# Estimating an energy gap from a count of steps

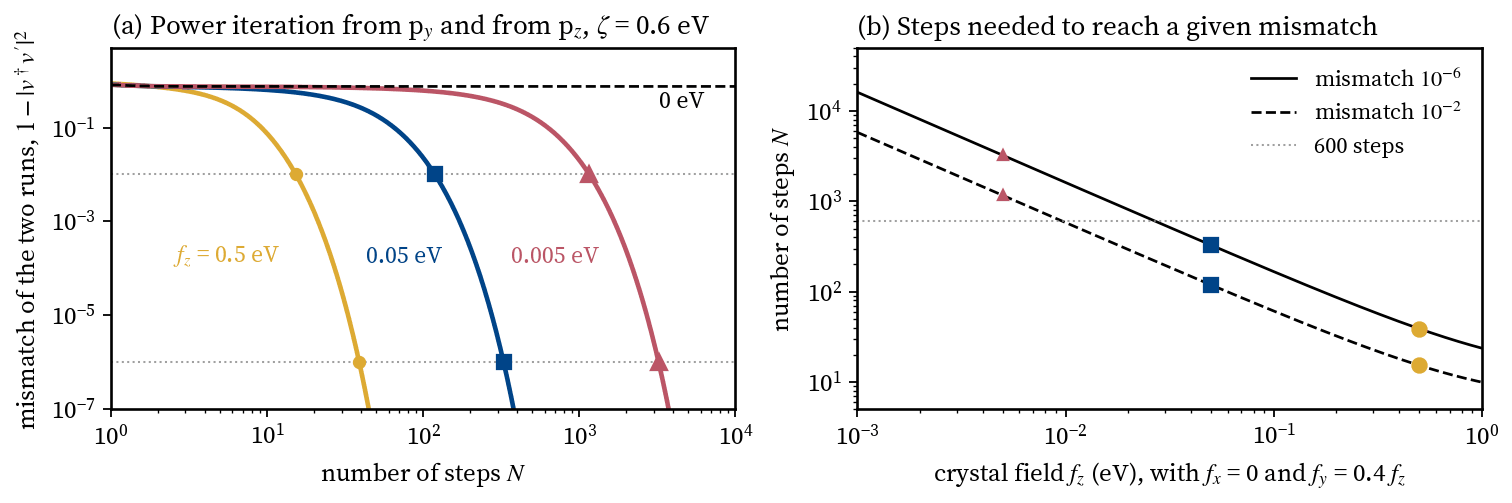

An electron in a model p shell has three energy levels, set by spin–orbit coupling ($\zeta$) and a crystal field ($f_y$, $f_z$). Each level holds a pair of states linked by time reversal, and one vector $v$ describes the whole pair. How far apart are the two highest levels when $f_z=0.05$ eV? No axis shows this gap, but panel (a) contains it.

**The method.** Power iteration multiplies a starting vector by the energy matrix plus 1 eV, over and over. At each step, the part belonging to a level of energy $E$ (in eV) grows by the factor $1+E$, so the highest level wins. Two runs, started from p$_y$ and p$_z$, agree once the mismatch is near zero.

**The dashed line: no gap.** Without a crystal field, the two highest levels coincide at $\zeta/2=0.3$ eV. Their parts grow equally fast, so neither wins. Each run keeps the mixture it started with, and the mismatch stays level however long you wait.

**The blue curve: a gap sets the pace.** Now the second level, $E_2$, falls behind the first, $E_1$, by a fixed ratio per step. The mismatch depends on the square of what is left over, so in its steep part it shrinks as

$$\left(\frac{1+E_2}{1+E_1}\right)^{2N}.$$

Read the two blue squares: $N\approx120\pm6$ and $N\approx330\pm15$. Between them lie 210 steps, and the mismatch falls by a factor of $10^4$. Using the difference cancels the unknown starting amounts. Since $\ln10^4=9.21$,

$$\ln\frac{1+E_1}{1+E_2}\approx\frac{9.21}{2\times210}=0.022 .$$

For a small gap, this logarithm is nearly the gap divided by $1+E$, which is about 1.3 here. So

$$E_1-E_2\approx0.022\times1.3\approx0.029\text{ eV}.$$

In the worst case the reading errors add up to 21 steps in 210, or 10%: the gap is $0.029\pm0.003$ eV. The weak field shifts the levels by at most 0.05 eV, which changes the 1.3 by less than 4%.

**Panel (b): from one gap to many.** Go from the blue squares to the red triangles. The field drops tenfold and the step count rises about tenfold, so the gap must shrink in proportion to the field. In this straight part of the lines, the gap is therefore about $0.029/0.05\approx0.6$ of $f_z$.

Now find where the solid line crosses the dotted 600-step line, read the field below the crossing, and take 0.6 of it. You should get roughly 0.016 eV. That is the smallest gap for which 600 steps bring these two runs to within a mismatch of one in a million. With a far smaller gap, 600 steps would look almost like the dashed line: two levels that differ would pass for one.